Problem

A near-infrared junction in silicon collects every electron–hole pair created between the depths z₁ = 5 µm and z₂ = 15 µm, and none created elsewhere. Depth z is measured from the illuminated surface. Monochromatic light enters at normal incidence and makes a single pass through material of uniform absorption coefficient α. Each absorbed photon creates one pair. All fractions and powers refer to the light that has entered the silicon.

To connect α with the photon energy E = hc/λ, I adopt a model of indirect absorption with a single phonon energy Eph:

α(E) = A[n(E − Eg + Eph)² + (n + 1)(E − Eg − Eph)²],  (1)

where n = 1/[exp(Eph/kT) − 1] is the phonon occupation. The two terms describe phonon absorption and phonon emission, and each counts when the energy difference being squared is positive. The temperature is T = 300 K and the gap is Eg = 1.12 eV (compiled value, Wing 2021). I assume Eph = 60 meV and A = 5000 cm⁻¹ eV⁻², so the wavelengths and currents below belong to this model.

I want to find:

(a) the α at which the collected fraction is largest, and that fraction;
(b) the peak wavelength and the two half-maximum wavelengths;
(c) the photocurrent at that peak for an entering power P = 1 nW, and the wavelength of greatest current per watt;
(d) the peak of a second layer stacked above the first, collecting from z₀ = 1 µm to z₁.

Solution

(a) By the Beer–Lambert law, an entering photon flux Φ₀ falls to Φ₀exp(−αz) at depth z. The pair generation rate per volume is therefore αΦ₀exp(−αz). I integrate from z₁ to z₂ and divide by Φ₀ to get the collected fraction:

η = exp(−αz₁) − exp(−αz₂).  (2)

Its derivative is

dη/dα = exp(−αz₂)[z₂ − z₁exp(α(z₂ − z₁))].  (3)

For z₂ > z₁ > 0 the square bracket is positive at α = 0 and decreases without bound. It has a single zero, which is thus the global maximum of η:

αm = ln(z₂/z₁)/(z₂ − z₁).  (4)

With r = z₂/z₁, I have αm z₁ = ln r/(r − 1) and exp(−αm z₂) = exp(−αm z₁)/r. Substitution in (2) gives

ηm = (1 − 1/r) r^(−1/(r − 1)).  (5)

The peak height depends on the ratio of the depths and not on their scale. Here r = 3, so

αm = ln 3/(10 µm) = 0.110 µm⁻¹ = 1099 cm⁻¹,

ηm = 2/(3√3) = 0.385.

The absorption length is 1/αm = 9.10 µm. Of the entering photons, 42.3 % are absorbed above the layer, 38.5 % within it, and 19.2 % pass beyond it.

(b) Equation (1) rises strictly with E above its threshold, so αm selects one photon energy. I write x = E − Eg and g = 2n + 1. For x > Eph both terms contribute, and

α/A = gx² − 2Eph x + gEph².

The two roots in x sum to 2Eph/g, so the smaller lies below Eph and I discard it. The larger gives

E = Eg + [Eph + √(gα/A − (g² − 1)Eph²)]/g.  (6)

With kT = 25.9 meV, I find n = 0.109 and g = 1.218. At the peak αm/A = 0.220 eV², whence x = 0.473 eV, above Eph as required. Then

Em = 1.593 eV,  λm = hc/Em = 778 nm.

For the half-maximum points I set u = exp(−αz₁), which for r = 3 turns (2) into η = u − u³. The substitution u = (2/√3)cos θ, with π/6 < θ < π/2, gives η = −ηm cos 3θ. Hence η = ηm/2 at θ = 2π/9 and θ = 4π/9. Using α = −(ln u)/z₁ and then (6), I obtain

θ = 2π/9: α = 245 cm⁻¹, λ = 907 nm;
θ = 4π/9: α = 3214 cm⁻¹, λ = 654 nm.

Both points satisfy x > Eph. The full width at half maximum is 253 nm.

(c) Photons enter at the rate P/E, and each collected pair sends one elementary charge q through the circuit. The responsivity is therefore S = qη/E. At λm,

S = 0.242 A/W,  I = SP = 242 pA.

Above Em both η and 1/E decrease, and at Em itself dS/dE = −qηm/Em² is negative. The maximum of S thus lies at a longer wavelength than λm. Setting dS/dE = 0 gives

E (dη/dα)(dα/dE) = η,  with dα/dE = 2(gx − Eph)A.

I solve this numerically, using (2) and (3), between Eg + Eph and Em. The root lies at λ = 794 nm, which is 15 nm beyond λm, and there S = 0.244 A/W.

(d) For the upper layer I replace (z₁, z₂) by (z₀, z₁) in (4) and (5). This gives αm = 4024 cm⁻¹ and ηm = 0.535, and (6) places the peak at 626 nm.

The order of the two peaks follows from (4), which is the average of 1/z over the collecting layer. That average exceeds 1/z₁ for the upper layer and is less than 1/z₁ for the lower one. For any absorption law that decreases strictly with wavelength and takes both values, the deeper layer therefore peaks at the longer wavelength. Once α(λ) is specified, the boundary depths fix the peak wavelengths of a filterless stacked colour pixel: in this model, 626 nm for the upper layer and 778 nm for the buried near-infrared layer.

The collected fraction η is plotted against wavelength for the upper layer (1 to 5 µm) and the buried layer (5 to 15 µm), with α from (1) at T = 300 K. The upper layer reaches 0.535 at 626 nm and the buried layer 0.385 at 778 nm, but the two bands are broad and overlap considerably. The horizontal line marks half the buried layer's maximum and crosses that layer's curve at 654 nm and 907 nm, the points found in (b).

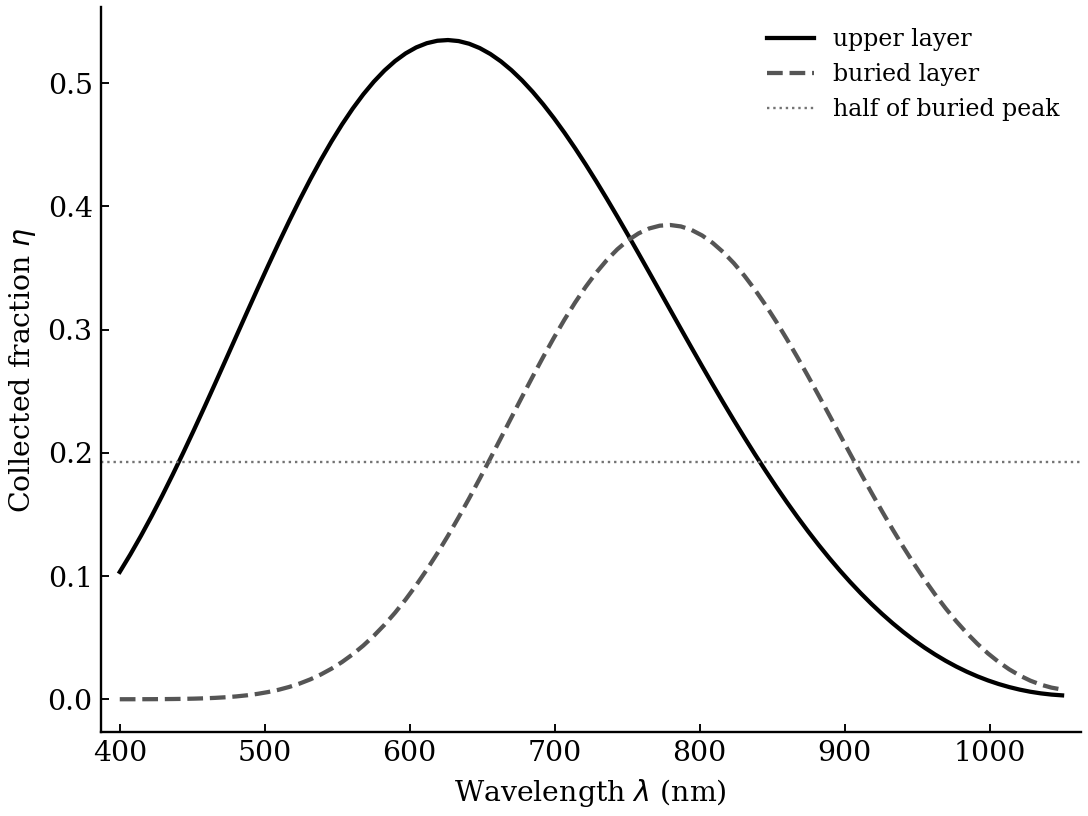

